Dear colleague,

A metal that relaxes around a distant electron attracts it with the potential $-1/[4(z-z_0)]$, and this tail binds a ladder of levels below the vacuum level. In seven problems I derive for you the tail, its place in the Kohn–Sham potential, and the ladder. The last problem is a model of your Ag(111) surface.

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the unit of energy is 27.211 eV and the unit of length is 0.5292 Å. The metal is neutral and in its ground state. It extends to $z\to-\infty$, its positive charge ends at a finite $z$, and I take it to be uniform and isotropic along the surface. Energies are counted from the vacuum level. The work function $\Phi$ is the least energy that takes an electron from the metal to rest far outside. Further premises are lettered as they enter.

## Problem 1. Where does the screening charge sit?

Apply the electrostatic potential $Ae^{qz}e^{i\mathbf q\cdot\mathbf r_\parallel}$, whose sources lie far out in the vacuum. It induces a charge density $\eta_q(z)e^{i\mathbf q\cdot\mathbf r_\parallel}$.

**Premise A.** The response is static and linear. The induced charge lies in a surface layer and falls off fast enough for the integrals below to exist, and the shape of its profile varies smoothly with $q$ down to $q=0$. Screening is complete: deep inside, the total potential dies away faster than the applied one.

Write the induced potential outside the layer as $-g(q)Ae^{-qz}e^{i\mathbf q\cdot\mathbf r_\parallel}$, and find $g$ to first order in $q$.

**Solution.** Poisson's equation gives the amplitude of the induced potential as

$$\phi_{\rm ind}(z)=\frac{2\pi}{q}\int dz'\,\eta_q(z')\,e^{-q|z-z'|}.$$

Deep inside, this has to cancel $Ae^{qz}$. Outside, it equals $-gAe^{-qz}$. The two conditions read

$$\frac{2\pi}{q}\int dz'\,\eta_q\,e^{-qz'}=-A,\qquad \frac{2\pi}{q}\int dz'\,\eta_q\,e^{qz'}=-gA .$$

Divide the second by the first and expand the exponentials:

$$g(q)=\frac{\int dz\,\eta_q\,e^{qz}}{\int dz\,\eta_q\,e^{-qz}}=1+2qz_0+O(q^2),\qquad z_0=\lim_{q\to0}\frac{\int dz\,z\,\eta_q}{\int dz\,\eta_q}. \tag{1}$$

Outside the layer the total potential has the amplitude $A(e^{qz}-ge^{-qz})=2qA(z-z_0)+O(q^2)$. As $q\to0$ at fixed $qA$, the total field there becomes uniform and normal to the surface. The length $z_0$ is therefore the centroid of the charge induced by a weak uniform normal field. I call $z=z_0$ the image plane.

For a concrete model, take a Thomas–Fermi medium in $z<0$, with charge density $-k_T^2\phi/4\pi$ in a total potential $\phi$. Inside it, Poisson's equation makes $\phi$ and $\eta_q$ proportional to $e^{\gamma z}$ with $\gamma=\sqrt{q^2+k_T^2}$. Equation (1) then gives

$$g=\frac{\gamma-q}{\gamma+q},\qquad z_0=-\frac1{k_T}. \tag{2}$$

## Problem 2. What energy does the relaxation gain?

Hold a point charge $Q=\pm1$ at height $Z$, beyond the screening layer. Find the change $U(Z)$ of the total energy when the metal relaxes around it, through order $Z^{-2}$.

**Solution.** Below the charge, its Coulomb potential is a sum of the waves of Problem 1:

$$\frac{Q}{\sqrt{r_\parallel^2+(Z-z)^2}}=Q\int\frac{d^2q}{(2\pi)^2}\,\frac{2\pi}{q}\,e^{-qZ}\,e^{qz}\,e^{i\mathbf q\cdot\mathbf r_\parallel}.$$

Each wave is returned with the factor $-g(q)$, so the induced potential at the position of the charge is

$$\phi_{\rm ind}=-Q\int_0^\infty dq\,g(q)\,e^{-2qZ}.$$

Now build up the charge as $\lambda Q$, with $\lambda$ running from 0 to 1. The induced potential grows in proportion to $\lambda$, and the work done against it is $\int_0^1 d\lambda\,\lambda\,Q\phi_{\rm ind}=\tfrac12Q\phi_{\rm ind}$. Hence

$$U(Z)=-\frac12\int_0^\infty dq\,g(q)\,e^{-2qZ}. \tag{3}$$

For large $Z$ the exponential confines the integral to $q$ of order $1/Z$. Inserting (1) and integrating term by term gives

$$U(Z)=-\frac1{4Z}-\frac{z_0}{4Z^2}+O(Z^{-3})=-\frac{1}{4(Z-z_0)}+O(Z^{-3}). \tag{4}$$

The coefficient $1/4$ has two parts. The interaction of the charge with the induced charge is $Q\phi_{\rm ind}=2U$, which tends to $-1/[2(Z-z_0)]$. Deforming the metal costs the remainder, $-U$, which is half of that gain.

You can see the role of the centroid in the model (2). At $k_TZ=$ 5, the integral (3) is 0.8343 times $-1/(4Z)$, whereas it is 1.0011 times $-1/[4(Z-z_0)]$.

The figure compares the full integral (3) for this model with the two image forms, as functions of $k_TZ$ and with the energy divided by $k_T$. The form measured from the centroid $z_0=-1/k_T$ follows the integral closely down to heights of about one screening length. The form $-1/(4Z)$, measured from the edge of the medium, overestimates the attraction throughout and approaches the integral only slowly.

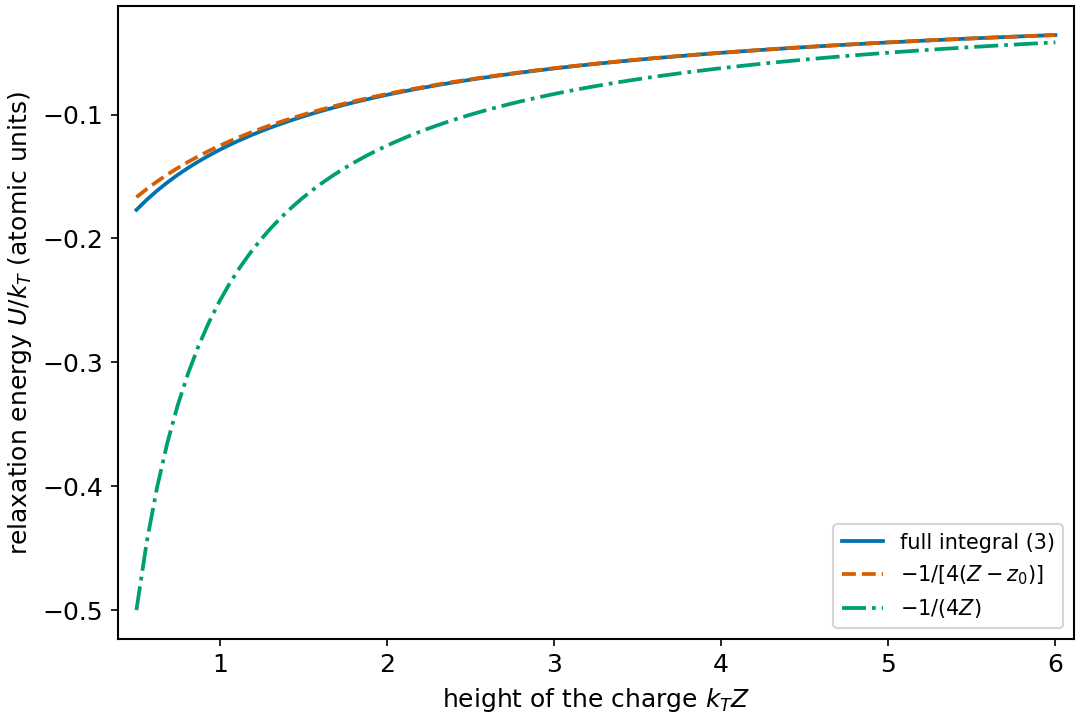

## Problem 3. How does one of the metal's own electrons decay into the vacuum?

Consider the $N$-electron ground state in the region where one electron is far outside.

**Premise B.** The remaining electrons follow the distant one adiabatically. The wave function is then a sum of terms $e^{i\mathbf k\cdot\mathbf r_\parallel}f(z)\,\Theta$, where the $\Theta$ are orthonormal states of the remaining electrons, relaxed around the distant electron at its instantaneous position. Derivatives of $\Theta$ with respect to that position are dropped. A state $\Theta$ with excitation energy $\delta\ge0$ has the energy $E_0^{N-1}+\delta+U(z)$, with the same $U$ for every such state.

I call each term a channel. Find $f(z)$ at large $z$, including its first correction in $1/z$.

**Solution.** Project the Schrödinger equation on one channel and use $\Phi=E_0^{N-1}-E_0^N$. This leaves

$$-\tfrac12f''+U(z)f=-\tfrac12\kappa^2f,\qquad \kappa^2=2\Phi+2\delta+k^2 . \tag{5}$$

The slowest decay belongs to $\delta=0$ and $k=0$, and has the decay constant $\kappa_F=\sqrt{2\Phi}$.

I shall need the solution for a general tail $-c/z-d/z^2+O(z^{-3})$. By (4), the potential $U$ is the case $c=1/4$, $d=z_0/4$. Put $\ln f=-\kappa z+p\ln z+B/z+\dots$, so that

$$\frac{f''}{f}=\kappa^2-\frac{2\kappa p}{z}+\frac{p^2-p+2\kappa B}{z^2}+\dots$$

The differential equation requires this to equal $\kappa^2-2c/z-2d/z^2+\dots$ Comparing powers, and fixing the normalisation by the leading term, we obtain

$$f_\kappa(z)=z^{p}e^{-\kappa z}\left[1+\frac Bz+O(z^{-2})\right],\qquad p=\frac c\kappa,\qquad B=\frac{p-p^2-2d}{2\kappa}. \tag{6}$$

Thus the energy sets the exponential, the $1/z$ term of the potential sets the power of $z$, and the image plane first appears in $B$.

## Problem 4. What is the tail of the density?

**Premise C.** The channels form a continuum in $\delta\ge0$ and $\mathbf k$. With $f_\kappa$ normalised as in (6), their weight in the density is smooth, and it is not zero at $\delta=0$, $k=0$.

Find the electron density $\rho(z)$ at large $z$, including its first correction.

**Solution.** Because the states $\Theta$ are orthonormal and the density is uniform along the surface, the channels add without cross terms:

$$\rho(z)=\int_{\kappa_F}^\infty d\kappa\;w(\kappa)\,f_\kappa(z)^2 .$$

By (5), the channels with decay constant below $\kappa$ fill a disc of area $\pi(\kappa^2-\kappa_F^2-2\delta)$ in the $\mathbf k$ plane at each $\delta$. Integration over $\delta$ gives the volume $\pi(\kappa^2-\kappa_F^2)^2/4$. Its derivative, $\pi\kappa(\kappa^2-\kappa_F^2)$, vanishes linearly at $\kappa_F$. With $t=\kappa-\kappa_F$, premise C therefore gives

$$w=C\,t\,\bigl[1+st+O(t^2)\bigr],\qquad C>0,$$

which defines the slope parameter $s$.

The factor $e^{-2tz}$ in $f_\kappa^2$ confines the integral to $t$ of order $1/z$. In that range the power of $z$ can be expanded as

$$z^{2c/\kappa}=z^{2c/\kappa_F}\left[1-\frac{2c\,t\ln z}{\kappa_F^2}+\dots\right].$$

The two integrals needed are $\int_0^\infty t\,e^{-2tz}dt=1/(4z^2)$ and $\int_0^\infty t^2e^{-2tz}dt=1/(4z^3)$. With $B_F$ denoting $B$ at $\kappa_F$, they give

$$\rho(z)=\frac C4\,z^{2c/\kappa_F-2}\,e^{-2\kappa_Fz}\left[1+\frac1z\left(2B_F+s-\frac{2c\ln z}{\kappa_F^2}\right)+O\!\left(\frac{\ln^2z}{z^2}\right)\right]. \tag{7}$$

The factor $z^{-2}$ comes from the sum over the continuum, and the factor $z^{2c/\kappa_F}$ from the attraction.

## Problem 5. Which Kohn–Sham potential reproduces this density?

The Kohn–Sham potential $v_s=v_{\rm ext}+v_H+v_{xc}$ is the local potential in which non-interacting electrons have the density $\rho$ of the interacting ones. Its three parts are the external, Hartree and exchange-correlation potentials. I choose the constants so that $v_{\rm ext}+v_H$ and $v_{xc}$ both vanish far outside.

**Premise D.** Such a potential exists and has an expansion $v_s=-\tilde c/z-\tilde d/z^2+O(z^{-3})$. Its orbitals are filled up to a Fermi energy $\varepsilon_F<0$, and their weights have the properties stated in premise C.

Invert the density tail to find $\varepsilon_F$, $\tilde c$ and $\tilde d$, and from them the tail of $v_{xc}$.

**Solution.** An occupied orbital with energy $\varepsilon_F-\delta$ and parallel wave vector $\mathbf k$ obeys (5), with $v_s$ in place of $U$ and $-\varepsilon_F$ in place of $\Phi$. The steps of Problems 3 and 4 apply unchanged. The Kohn–Sham density therefore has the form (7), with parameters that I mark by a tilde.

The two densities are equal, so their logarithms agree order by order.

1. The terms in $z$ give $\tilde\kappa_F=\kappa_F$, that is, $\varepsilon_F=-\Phi$.
2. The terms in $\ln z$ then give $\tilde c=c=1/4$.
3. The constants give $\tilde C=C$, and the terms in $(\ln z)/z$ agree as a result of the first two steps.
4. The terms in $1/z$ give $2\tilde B_F+\tilde s=2B_F+s$. By (6), this means $\tilde d=d+\kappa_F(\tilde s-s)/2$.

Outside the neutral metal the net charge density falls off exponentially, and by Poisson's equation so does $v_{\rm ext}+v_H$. The inverse powers in $v_s$ thus belong to $v_{xc}$. Writing $\tilde d=\tilde z_0/4$, we have

$$v_{xc}(z)=-\frac1{4(z-\tilde z_0)}+O(z^{-3}),\qquad \tilde z_0=z_0+2\kappa_F(\tilde s-s). \tag{8}$$

Premises A to D fix the Fermi energy and the coefficient $1/4$. They place the plane of the Kohn–Sham tail at the centroid precisely when the two slope parameters agree, which I state as a separate premise.

**Premise E.** The Kohn–Sham orbitals and the relaxed channels have weights of the same shape near $\kappa_F$, in the sense that $\tilde s=s$.

Under premises A to E the result is

$$\boxed{\,v_{xc}(z)\to-\frac{1}{4(z-z_0)}\,},\qquad z_0=\text{centroid of the induced charge}. \tag{9}$$

## Problem 6. Which levels does the tail bind?

An electron added outside the metal, and followed adiabatically as in premise B, moves in $U$. An unoccupied Kohn–Sham orbital moves in $v_s$. By (4) and (9) the two potentials have the same tail, so one calculation serves for both. Put $x=z-z_0$ and take zero parallel momentum.

**Premise F.** The potential equals $-1/(4x)$ for $x>b$, where $b\ge0$. At the energies of the levels, the crystal reflects the electron totally. It thereby imposes at $x=b$ a real, linear, homogeneous boundary condition, which varies smoothly with energy through the vacuum level.

Find the levels, first for a hard wall at $b=0$ and then for a boundary at $b>0$.

**Solution.** The wave function $u(x)$ obeys $-\tfrac12u''-u/(4x)=Eu$. Define $\nu>0$ and $y$ by

$$E=-\frac1{32\nu^2},\qquad y=\frac{x}{2\nu}.$$

The equation becomes Whittaker's equation,

$$\frac{d^2u}{dy^2}+\left(-\frac14+\frac\nu y\right)u=0,$$

and the solution that decays in the vacuum is the Whittaker function $W_{\nu,1/2}(y)$. For non-integer $\nu$ it has the series

$$\Gamma(1-\nu)\,e^{y/2}\,W_{\nu,1/2}(y)=1-\nu y\sum_{j=0}^\infty\frac{(1-\nu)_j\,y^j}{j!\,(j+1)!}\Bigl[\ln y+\psi(1-\nu+j)-\psi(1+j)-\psi(2+j)\Bigr], \tag{10}$$

where $\psi$ is the digamma function and $(1-\nu)_j=\Gamma(1-\nu+j)/\Gamma(1-\nu)$.

For a hard wall at $b=0$, the value $W_{\nu,1/2}(0)=1/\Gamma(1-\nu)$ has to vanish. This happens at $\nu=n=1,2,3,\dots$, where the solutions reduce to associated Laguerre polynomials:

$$u_n\propto x\,e^{-x/(4n)}\,L^{1}_{n-1}\!\left(\frac{x}{2n}\right),\qquad E_n=-\frac1{32n^2}.$$

For $b>0$, use the large-$\nu$ limit of the Whittaker function at fixed $x$. Up to a factor independent of $x$, it is

$$u\to\sqrt x\left[\cos(\pi\nu)\,J_1(\sqrt{2x})+\sin(\pi\nu)\,Y_1(\sqrt{2x})\right], \tag{11}$$

in which each Bessel-function term solves the equation at $E=0$. By premise F the boundary condition tends to a fixed one as $E\to0$. Applied to (11), it fixes the ratio of $\sin\pi\nu$ to $\cos\pi\nu$, and so fixes $\nu$ up to an integer. The allowed values are therefore $\nu_n=n+a_n$, where $a_n$ tends to a constant $a$, the quantum defect, as $n$ grows. With this limiting value the ladder is

$$\boxed{\,E_n=-\frac{1}{32\,(n+a)^2}\ \text{hartree}=-\frac{R_{\rm im}}{(n+a)^2}\,} \tag{12}$$

with $R_{\rm im}=$ 0.850 eV. For a finite $n$, the level itself is obtained by putting $a_n$ in place of $a$.

The scale $R_{\rm im}$ comes from the coefficient $1/4$ and contains no property of the metal. The defect comes from the boundary condition, so the added electron and the Kohn–Sham orbital share their levels when they share that condition too. For a hard wall at $x=b$, setting (11) to zero gives

$$\tan\pi a=-\frac{J_1(\sqrt{2b})}{Y_1(\sqrt{2b})}, \tag{13}$$

on the branch that starts from $a=0$ at $b=0$.

## Problem 7. What does a model of Ag(111) give for your spectrum?

Represent the Ag(111) face by a model surface on which an added electron obeys premises A, B and F. For the reflecting crystal take a hard wall at an assumed distance $b=$ 0.1 Å outside the image plane, and take an assumed work function $\Phi=$ 4.5 eV. The numbers that follow belong to this model and are not measured properties of silver.

Find the first four image states, their heights above the Fermi level and their outer turning points. Then show how two line positions return the defect and the work function.

**Solution.** In atomic units the wall stands at $b=$ 0.189, and (13) gives $a=$ 0.0742.

The individual levels follow from the zeros of (10) at $y=b/(2\nu)$, one for each $\nu_n=n+a_n$. Since the Fermi level lies at $-\Phi$, a level lies at the height $H_n=\Phi+E_n$ above it. The outer turning point, where $-1/(4x)=E_n$, is $x_n=8\nu_n^2$.

| $n$ | $a_n$ | $E_n$ from (10), eV | $E_n$ from (12), eV | $H_n$, eV | $x_n$, Å |
|---|---|---|---|---|---|
| 1 | 0.0738 | -0.7375 | -0.7369 | 3.763 | 4.88 |
| 2 | 0.0741 | -0.1977 | -0.1977 | 4.302 | 18.2 |
| 3 | 0.0741 | -0.0900 | -0.0900 | 4.410 | 40.0 |
| 4 | 0.0742 | -0.0512 | -0.0512 | 4.449 | 70.3 |

In this model the single defect $a$ reproduces each of the four levels to better than 1 meV, so (12) can be used down to $n=1$.

Now suppose you have the two lowest heights and know neither $b$ nor $\Phi$. The work function cancels from their difference:

$$H_2-H_1=R_{\rm im}\left[\frac1{(1+a)^2}-\frac1{(2+a)^2}\right]. \tag{14}$$

The derivative of the bracket is $-2[(1+a)^{-3}-(2+a)^{-3}]$, which is negative for $a>-1$, so the spacing determines $a$ uniquely. The work function then follows from

$$\Phi=H_1+\frac{R_{\rm im}}{(1+a)^2}. \tag{15}$$

Try this on the model's own lines. Their spacing is 0.5398 eV, for which (14) gives $a=$ 0.0738. Equation (15) returns $\Phi=$ 4.5001 eV, within 1 meV of the assumed value.

With $a$ and $\Phi$ fixed by two lines, (12) predicts the rest of the ladder without a further parameter. In the model it puts the third line at 4.4101 eV above the Fermi level, against 4.4100 eV from (10). These steps rest on premises A, B and F, with total reflection at the energy of each line used, and on a defect common to those lines.